Surface tension and contact angle of molten solder from one dip test

PROBLEM

A nickel plate hangs vertically, partly immersed in molten Sn-37Pb at 235 °C. A balance, zeroed with the plate hanging in the gas, reads the net downward force F. A camera reads the height h of the contact line at the middle of a wide face. The readings are made up for this exercise, and the solder density is an assumed model value, so the results describe the model.

Data:
- plate width b = 30 mm, thickness s = 0.5 mm
- immersion depth of the lower edge d = 4 mm
- net downward force F = 14.0 mN
- meniscus height h = 1.90 mm
- solder density ρ = 8000 kg/m³ (assumed)
- gravitational acceleration g = 9.81 m/s²

Both d and h are measured from the flat bath level far from the plate. The contact angle θ is measured through the liquid.

Find (a) the surface tension γ, (b) the contact angle θ, and (c) the first-order change in each if h is read 0.05 mm too high.

Premises: the system is at rest, θ is the same along the whole contact line, the gas has uniform pressure and zero density, and the meniscus at the middle of the wide face varies only with the distance x from the plate.

SOLUTION

Step 1. Correct the force for buoyancy

Surface tension pulls the plate down with γ cos θ per unit length of contact line. The perimeter is 2(b + s), and the liquid pushes up on the lower edge with ρgbsd. Hence

F = 2(b + s) γ cos θ − ρgbsd.

Define the buoyancy-corrected force per perimeter:

w = γ cos θ = (F + ρgbsd) / [2(b + s)].   (1)

The buoyancy is 4.71 mN and the perimeter is 61 mm, so

w = (14.0 mN + 4.71 mN) / (61 mm) = 0.3067 N/m.

Step 2. Relate the height to the angle

Let y(x) be the height of the liquid surface above the flat bath level. The hydrostatic pressure drop ρgy equals the pressure drop across the curved surface:

ρgy = γ y″ / (1 + y′²)^(3/2).   (2)

Multiply by y′ and integrate from the flat bath, where y = 0 and y′ = 0:

ρgy²/2 = γ [1 − 1/√(1 + y′²)].   (3)

At the plate, y = h and y′ = −cot θ, so 1/√(1 + y′²) = sin θ. Therefore

ρgh² = 2γ(1 − sin θ), or sin θ = 1 − ρgh²/(2γ).   (4)

Step 3. Eliminate the angle

Write B = ρgh². From (1) and (4),

w² = γ²(1 − sin θ)(1 + sin θ)
= γ² × [B/(2γ)] × [2 − B/(2γ)]
= γB − B²/4.

Division by B gives the surface tension from measured quantities:

γ = ρgh²/4 + w²/(ρgh²).   (5)

Step 4. Insert the numbers

B = (8000 kg/m³)(9.81 m/s²)(0.00190 m)² = 0.2833 N/m.

(a) γ = (0.2833 N/m)/4 + (0.3067 N/m)²/(0.2833 N/m)
= 0.07083 N/m + 0.3320 N/m
= 0.403 N/m.

(b) sin θ = 1 − (0.2833 N/m)/(2 × 0.4028 N/m) = 0.648.

Since w is positive, cos θ is positive and θ is acute: θ = 40.4 °.

The capillary length √(γ/(ρg)) is 2.27 mm, so the plate is more than ten capillary lengths wide.

Step 5. Check the result through the weight of the meniscus

The right side of (2) is γ times the x-derivative of y′/√(1 + y′²). This quantity is −cos θ at the plate and zero far away. Integration over x shows that the liquid raised beside a unit width of plate weighs γ cos θ, which is w.

For a direct evaluation, set u = 1 − ρgy²/(2γ). By (3), |y′| = √(1 − u²)/u, so the weight per unit width is ρg ∫ y u/√(1 − u²) dy, from y = 0 to y = h. Since 1 − u² = (1 + u)ρgy²/(2γ), this equals

√(2γρg) ∫ u/√(1 + u) dy, from y = 0 to y = h.

Numerical integration with the γ found above gives 0.3067 N/m, in agreement with w.

Step 6. Find the effect of a height error

Hold w fixed and differentiate (5):

δγ/γ = 2(B/4 − w²/B)/γ × δh/h = −2 sin θ × δh/h.

The last step uses B/4 = γ(1 − sin θ)/2 and w²/B = γ(1 + sin θ)/2. Since γ cos θ = w is fixed, δγ/γ = tan θ δθ, and therefore

δθ = −2 cos θ × δh/h, in radians.

(c) With δh/h = (0.05 mm)/(1.90 mm) = 0.0263,

δγ = −0.0137 N/m and δθ = −2.30 °.

A height read too high thus lowers both inferred values.

The force curve and each height curve cross at one point, and the height error moves this crossing down the force curve to smaller θ and γ. The curves show γ = w/cos θ from (1) and γ = ρgh²/[2(1 − sin θ)] from (4) against θ, the latter for heights of 1.90 mm and 1.95 mm. The force per perimeter is held at w = 0.3067 N/m and the density at ρ = 8000 kg/m³.

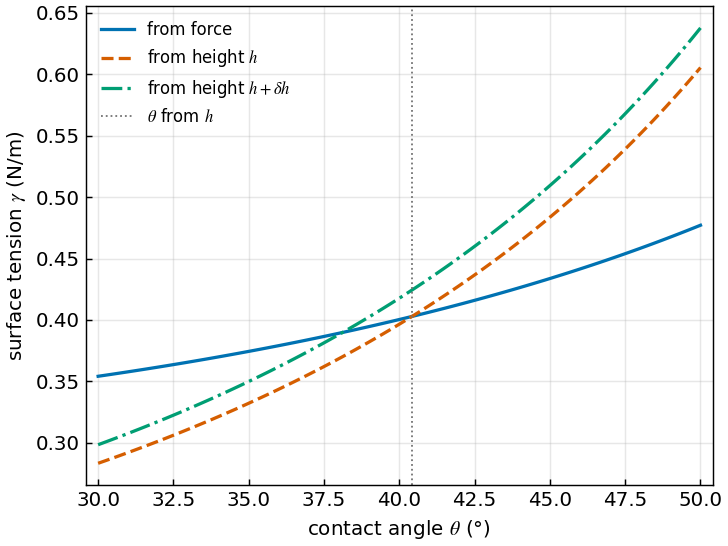

ANSWER

γ = 0.403 N/m and θ = 40.4 °. Force and height together determine both quantities once the density is set.